# Residual resistivity of a d virtual bound state: when is there one peak, and when are there two?

**Question.** A 3d impurity in a simple metal hybridises with the conduction band, and its d level becomes a virtual bound state. I would like to see how the residual resistivity follows from the number $N_d$ of d electrons, with every factor accounted for. Why does a non-magnetic impurity give a single peak at $N_d=5$ across the 3d series, while a spin-split one gives two? And what do the two formulas predict for Ni in a Cu wire, where the d shell is nearly full?

---

**Answer.** Without a moment,

$$\rho=\frac{20\pi\hbar\,n_{\rm imp}}{n e^2k_F}\,\sin^2\!\frac{\pi N_d}{10}.$$

With static, randomly oriented moments, $\sin^2(\pi N_d/10)$ is replaced by the mean of $\sin^2(\pi N_\uparrow/5)$ and $\sin^2(\pi N_\downarrow/5)$. If one spin direction fills completely before the other begins, this mean has two peaks. The derivation has five steps.

## Premises and conventions

1. The host has free electrons of mass $m$ and charge $-e$, with density $n$ counting both spins. Hence $k_F=(3\pi^2n)^{1/3}$ and $v_F=\hbar k_F/m$.
2. Impurities of density $n_{\rm imp}$ sit at random positions and scatter independently, so their scattering rates add. The temperature is zero and the scattering is elastic.
3. Each impurity is spherically symmetric and scatters the $l=2$ wave alone. Its five d orbitals are degenerate for each spin.
4. The interaction on the impurity is treated in mean field. It enters through the level energy $E_d$, which may depend on spin.
5. The hybridisation half-width $\Gamma$ is independent of energy, and the band edges are taken infinitely far from $E_d$ on the scale of $\Gamma$.
6. The $l=2$ channel supplies the whole screening charge.

"Residual resistivity" means the impurity contribution $\rho$ at zero temperature.

## Step 1: phase shift and d occupation

By spherical symmetry, each d orbital couples to one host wave with the same $m_l$ and spin. Premise 5 makes the hybridisation self-energy equal to $-i\Gamma$, so the retarded Green function of the orbital is

$$G_d(E)=\frac{1}{E-E_d+i\Gamma}.$$

The scattering matrix of the channel is

$$e^{2i\delta}=1-2i\Gamma G_d=\frac{E-E_d-i\Gamma}{E-E_d+i\Gamma}.$$

On the branch that vanishes far below the level, this gives

$$\delta(E)=\frac{\pi}{2}-\arctan\frac{E_d-E}{\Gamma},\qquad 0<\delta<\pi .$$

The orbital's density of states is

$$-\frac1\pi\,{\rm Im}\,G_d=\frac{1}{\pi}\frac{\Gamma}{(E-E_d)^2+\Gamma^2}=\frac1\pi\frac{d\delta}{dE}.$$

Integrating up to the Fermi energy gives the occupation of one orbital with one spin:

$$\langle n_{d}\rangle=\frac{\delta(E_F)}{\pi}.$$

There are five orbitals per spin, so

$$N_\sigma=\frac{5\,\delta_\sigma}{\pi},\qquad \delta_\sigma=\frac{\pi N_\sigma}{5}. \tag{1}$$

From here on, $\delta_\sigma$ is taken at $E_F$. Without spin splitting $N_\uparrow=N_\downarrow=N_d/2$, and both phase shifts equal

$$\delta_2=\frac{\pi N_d}{10}. \tag{2}$$

## Step 2: neutrality fixes $N_d$

Place the impurity at the centre of a large sphere of radius $R$. Far from the impurity ($kr\gg1$), the radial wave is proportional to $\sin(kr-l\pi/2+\delta)/r$. It must vanish at $R$:

$$kR-\frac{l\pi}{2}+\delta=p\pi,\qquad p\ \text{an integer}.$$

The levels are spaced by $\pi/R$ in $k$, and the impurity lowers each of them by $\delta/R$. For large $R$, the mean number of levels below a fixed $k_F$ therefore rises by $\delta/\pi$ in each channel. Summed over the ten channels of $l=2$, the displaced charge is

$$\Delta N=\frac5\pi(\delta_\uparrow+\delta_\downarrow)=N_\uparrow+N_\downarrow=N_d .$$

This is Friedel's sum rule for the present case. The displaced charge equals the d occupation found in Step 1.

Neutrality requires $\Delta N$ to equal the excess positive charge, in units of $e$, of the impurity ion over the host ion. Here the impurity ion is counted without its d electrons. The nuclear charges thus fix $N_d$, and the level $E_d$ adjusts until (1) holds.

## Step 3: transport cross-section

With $l=2$ alone, the scattering amplitude at the Fermi surface is

$$f(\theta)=\frac{5}{k_F}\,e^{i\delta_2}\sin\delta_2\,P_2(\cos\theta).$$

Current relaxation weights each event by $1-\cos\theta$, as Step 4 shows. With $x=\cos\theta$,

$$\sigma_{\rm tr}=2\pi\int_{-1}^{1}(1-x)|f|^2dx
=\frac{50\pi}{k_F^2}\sin^2\delta_2\int_{-1}^{1}(1-x)P_2(x)^2dx .$$

The term $xP_2^2$ is odd and integrates to zero. The remaining term gives $\int_{-1}^{1}P_2^2dx=2/5$. Hence

$$\sigma_{\rm tr}=\frac{20\pi}{k_F^2}\sin^2\delta_2. \tag{3}$$

## Step 4: from cross-section to resistivity

Let $g_{\mathbf k}$ be the change of the distribution function linear in the field $\mathbf E$. The steady-state Boltzmann equation is

$$-e\,\mathbf E\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon}
=n_{\rm imp}v\int d\Omega'\,|f(\theta)|^2\,(g_{\mathbf k'}-g_{\mathbf k}).$$

Try $g_{\mathbf k}=b(\varepsilon)\,\mathbf E\cdot\mathbf v$. Elastic scattering preserves $b$ and the speed. Averaging $\mathbf v'$ over the azimuth around $\mathbf v$ leaves $\mathbf v\cos\theta$. The right-hand side becomes $-b\,\mathbf E\cdot\mathbf v/\tau$, with

$$\frac1\tau=n_{\rm imp}\,v_F\,\sigma_{\rm tr}$$

at the Fermi surface. The trial form therefore solves the equation, with $b=e\tau\,\partial f_0/\partial\varepsilon$.

For a field along $z$, the current density is

$$j_z=-2e\int\frac{d^3k}{(2\pi)^3}v_z g_{\mathbf k}
=e^2\tau E_z\;2\int\frac{d^3k}{(2\pi)^3}\left(-\frac{\partial f_0}{\partial\varepsilon}\right)v_z^2 .$$

At zero temperature the energy derivative confines the integral to the Fermi surface, which is why $\tau$ could be taken outside. Since $v_z\,\partial f_0/\partial\varepsilon=\hbar^{-1}\partial f_0/\partial k_z$ and $v_z=\hbar k_z/m$, integration by parts gives $n/m$ for the factor after $e^2\tau E_z$. Thus

$$\rho=\frac{m}{ne^2\tau}=\frac{m v_F n_{\rm imp}}{ne^2}\,\sigma_{\rm tr}
=\frac{\hbar k_F n_{\rm imp}}{ne^2}\,\sigma_{\rm tr}.$$

Inserting (3) and (2),

$$\boxed{\rho=\rho_u\sin^2\frac{\pi N_d}{10},\qquad \rho_u=\frac{20\pi\hbar\,n_{\rm imp}}{ne^2k_F}} \tag{4}$$

The mass has cancelled. As $N_d$ runs from 0 to 10 at fixed host and fixed $n_{\rm imp}$, the phase shift runs from 0 to $\pi$. The resistivity rises to one maximum, $\rho_u$, at $N_d=5$ and then falls back to zero.

## Step 5: spin-split virtual bound state

Now let each impurity carry a static moment along a unit vector $\mathbf u$. Take the directions to be randomly and isotropically distributed over the impurities. The labels $\uparrow,\downarrow$ refer to the local axis $\mathbf u$, and (1) holds separately for each.

The amplitude is now a matrix in spin space:

$$\hat f=f_\uparrow P_\uparrow+f_\downarrow P_\downarrow,\qquad
P_{\uparrow,\downarrow}=\tfrac12(1\pm\mathbf u\cdot\boldsymbol\sigma),$$

where $\boldsymbol\sigma$ is the vector of Pauli matrices and

$$f_\sigma=\frac{5}{k_F}e^{i\delta_\sigma}\sin\delta_\sigma P_2(\cos\theta).$$

An electron arriving with spin state $\chi$ may leave with either spin. Summing over final spins and using $P_\uparrow P_\downarrow=0$ gives

$$\chi^\dagger\hat f^\dagger\hat f\chi
=|f_\uparrow|^2\,\chi^\dagger P_\uparrow\chi+|f_\downarrow|^2\,\chi^\dagger P_\downarrow\chi .$$

The isotropic average of $\mathbf u$ is zero, so each projector contributes $1/2$:

$$\overline{\chi^\dagger\hat f^\dagger\hat f\chi}=\tfrac12\left(|f_\uparrow|^2+|f_\downarrow|^2\right).$$

The sum over initial spins for scattering into $\chi$ contains $\hat f\hat f^\dagger$ and has the same average. A distribution $g_{\mathbf k}$ equal for both spins therefore solves the Boltzmann equation as in Step 4, with this averaged intensity in place of $|f|^2$. The result is

$$\boxed{\rho=\frac{\rho_u}{2}\left[\sin^2\frac{\pi N_\uparrow}{5}+\sin^2\frac{\pi N_\downarrow}{5}\right]} \tag{5}$$

### What the splitting does at fixed $N_d$

Let $M=N_\uparrow-N_\downarrow$. The identity $\sin^2a+\sin^2b=1-\cos(a+b)\cos(a-b)$ turns (5) into

$$\rho=\frac{\rho_u}{2}\left[1-\cos\frac{\pi N_d}{5}\cos\frac{\pi M}{5}\right].$$

Setting $M=0$ recovers (4). Subtracting that case gives

$$\rho(M)-\rho(0)=\frac{\rho_u}{2}\cos\frac{\pi N_d}{5}\left[1-\cos\frac{\pi M}{5}\right]. \tag{6}$$

The last bracket is positive for $0<|M|\le5$. Splitting therefore lowers the resistivity for $5/2<N_d<15/2$ and raises it for $N_d<5/2$ or $N_d>15/2$.

### Why there are two peaks

Consider full splitting, in which the $\uparrow$ orbitals fill first:

- For $N_d\le5$: $N_\uparrow=N_d$ and $N_\downarrow=0$.
- For $N_d\ge5$: $N_\uparrow=5$ and $N_\downarrow=N_d-5$.

A full set of five orbitals has $\delta=\pi$ and an empty set has $\delta=0$. Neither scatters. In both ranges (5) reduces to

$$\rho=\frac{\rho_u}{2}\sin^2\frac{\pi N_d}{5}. \tag{7}$$

This has maxima of height $\rho_u/2$ at $N_d=5/2$ and $N_d=15/2$, with a zero at $N_d=5$. The half-filled shell thus changes from the strongest scatterer to none at all.

Without splitting there is one peak, and with full splitting there are two lower ones, as the plot of (4) and (7) against $N_d$ shows for a fixed host and fixed $n_{\rm imp}$. The curves cross at $N_d=5/2$ and $N_d=15/2$, exactly where the fully split curve has its maxima. Between these fillings full splitting lowers the resistivity, and outside them it raises it.

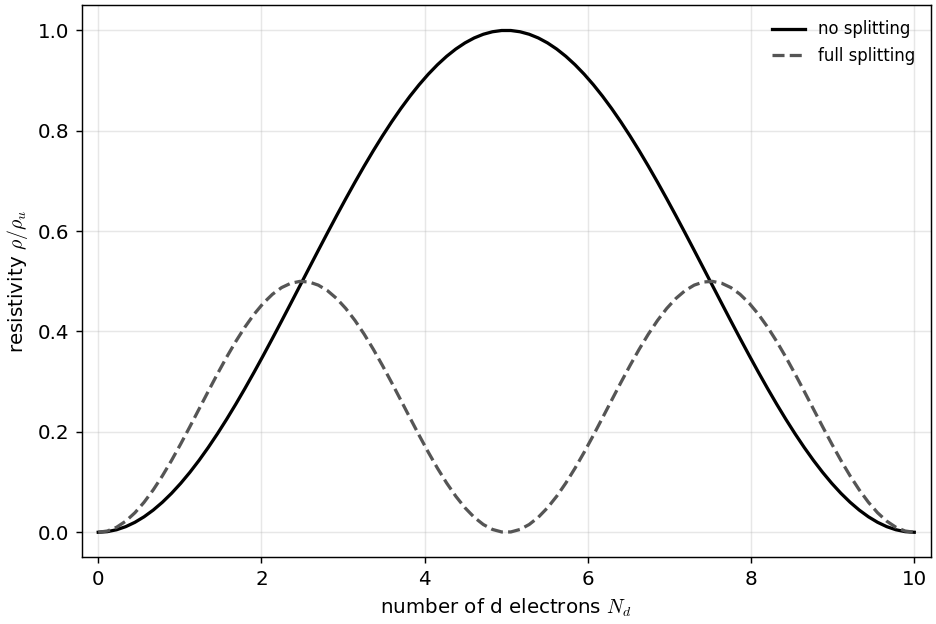

Both (4) and (7) are unchanged under $N_d\to10-N_d$, so five rows cover the integer fillings from 1 to 9:

| $N_d$ | $\rho/\rho_u$, no splitting | $\rho/\rho_u$, full splitting |
|---|---|---|
| 1 or 9 | 0.0955 | 0.173 |
| 2 or 8 | 0.345 | 0.452 |
| 3 or 7 | 0.655 | 0.452 |
| 4 or 6 | 0.905 | 0.173 |
| 5 | 1 | 0 |

## Numerical illustration: a model of Ni in Cu

Model the host ion as having a full shell of ten d electrons, which belongs to its core. Replacing Cu by Ni lowers the nuclear charge by one. Stripping the ten d electrons from the ion raises its charge by ten. The excess to be screened is therefore

$$N_d=10-1=9 .$$

This is a d shell with one hole, and without splitting $\delta_2=9\pi/10$.

For the host, take an assumed conduction-electron density of 8 × 10²² cm⁻³, with an assumed one conduction electron per atom. Let Ni occupy 1 % of the sites, so that $n_{\rm imp}/n$ equals this fraction. Then

- $k_F=(3\pi^2n)^{1/3}$ = 13.3 nm⁻¹,
- $\rho_u$ = 1.94 × 10⁻⁷ Ω m.

**No moment.** Equation (4) gives

$\rho=\rho_u\sin^2(9\pi/10)$ = **1.85 × 10⁻⁸ Ω m**.

**Fully split.** Now $N_\uparrow=5$ and $N_\downarrow=4$. The full $\uparrow$ set does not scatter, and (5) gives

$\rho=\tfrac12\rho_u\sin^2(4\pi/5)$ = **3.35 × 10⁻⁸ Ω m**.

The ratio of the second value to the first is $2\cos^2(\pi/10)$ = 1.81. The increase agrees with the sign of (6) at $N_d=9$. These resistivities belong to the model with its assumed electron density; neutrality alone fixes $N_d$ and does not decide between the two spin states.